## Appendix: Field and potential profile in near-intrinsic germanium

### Problem

A uniformly doped n-type Ge crystal fills the half-space $x>0$ at $T=$ 350 K, in equilibrium with a contact at $x=0$. The contact holds the surface potential $\psi_s$ below the bulk potential $\psi_0$ by 100 mV.

Data:

- net ionised doping $C=N_D-N_A=$ 10¹⁴ cm⁻³;
- intrinsic density $n_i=$ 2 × 10¹⁴ cm⁻³, an assumed model parameter;
- static dielectric constant $\varepsilon_r=$ 16.2 (compiled value for 300 K, Ioffe Institute), assumed to hold at 350 K.

Carriers obey Boltzmann statistics. Find (a) the surface field and (b) the depth $x_1$ at which $\psi$ is still 10 mV below $\psi_0$.

### Solution

**First integral.** Let $u=q\psi/kT$, with $\psi=0$ where $n=p=n_i$. Then $n=n_ie^{u}$, $p=n_ie^{-u}$, and with $\varepsilon=\varepsilon_r\varepsilon_0$ Poisson's equation is

$$\varepsilon\,\frac{d^2\psi}{dx^2}=-q\,(p-n+C).$$

Multiply by $d\psi/dx=-E$. The left side becomes $\frac{d}{dx}\left(\varepsilon E^2/2\right)$ and the right side $-kT(p-n+C)\,du/dx$. Since $dn/du=n$ and $dp/du=-p$, integration from the neutral bulk, where $E=0$ and $u=u_0$, gives

$$\frac{\varepsilon E^2}{2}=kT\left[n+p-n_0-p_0-C(u-u_0)\right].$$

At the surface, the Maxwell stress on the left equals the excess carrier pressure $kT(n_s+p_s-n_0-p_0)$ plus $qC(\psi_0-\psi_s)$, the force per area with which the field pulls the dopant ions towards the contact.

**Bulk and surface values.** Neutrality, $n_0-p_0=C$, gives $u_0=\operatorname{arsinh}(C/2n_i)=$ 0.247. With $kT/q=$ 30.2 mV, the surface value is $u_s=$ −3.07. Hence

- $n_0+p_0=$ 4.12 × 10¹⁴ cm⁻³;
- $n_s+p_s=$ 4.31 × 10¹⁵ cm⁻³;
- $-C(u_s-u_0)=$ 3.32 × 10¹⁴ cm⁻³.

**(a) Surface field.** The bracket is 4.23 × 10¹⁵ cm⁻³, or 4.23 × 10²¹ m⁻³. Multiplied by $kT=$ 4.83 × 10⁻²¹ J, it gives a stress of 20.4 J/m³, which is the same number of Pa. With $\varepsilon=$ 1.43 × 10⁻¹⁰ F/m,

$$|E_s|=\sqrt{\frac{2}{\varepsilon}\,\frac{\varepsilon E_s^2}{2}}$$

equals 5.34 × 10⁵ V/m, or **5.34 kV/cm**. The potential rises into the crystal, so the field points towards the contact.

The carriers contribute 18.8 Pa and the dopants 1.60 Pa. Keeping the dopant term alone would give 1.49 kV/cm.

The surface field $|E_s|$ is plotted against the potential drop $\psi_0-\psi_s$, from the full bracket and from the dopant term alone, at $T=$ 350 K with $C=$ 10¹⁴ cm⁻³, $n_i=$ 2 × 10¹⁴ cm⁻³ and $\varepsilon_r=$ 16.2. The curves cross at 14.9 mV, where $n_s+p_s=n_0+p_0$ and the excess carrier pressure vanishes. Below this drop the dopant term alone overestimates the field; above it, it underestimates the field by a growing factor.

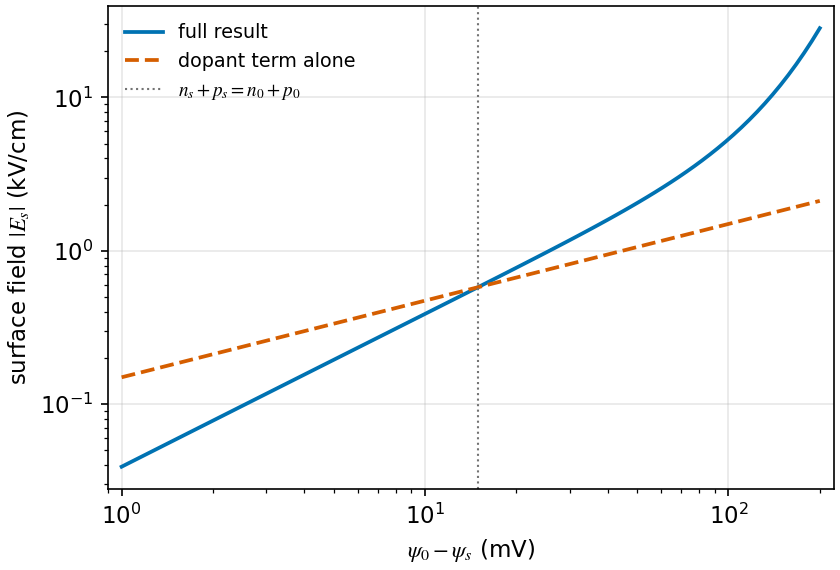

**(b) Depth.** Divide the bracket by $n_i$:

$$G(u)=2\cosh u-2\cosh u_0-\frac{C}{n_i}(u-u_0).$$

Here $G(u_0)=G'(u_0)=0$ and $G''=2\cosh u>0$, so $G>0$ for $u\neq u_0$. The field therefore keeps its sign, and the positive root applies:

$$\frac{du}{dx}=\frac{\sqrt{G(u)}}{\lambda},\qquad \lambda=\sqrt{\frac{\varepsilon kT}{2q^2n_i}},\qquad x_1=\lambda\int_{u_s}^{u_1}\frac{du}{\sqrt{G(u)}}.$$

The length is $\lambda=$ 260 nm. The upper limit, 10 mV below the bulk potential, is $u_1=$ −0.0841. Numerical quadrature gives 2.18 for the integral, so **$x_1=$ 565 nm** for this model.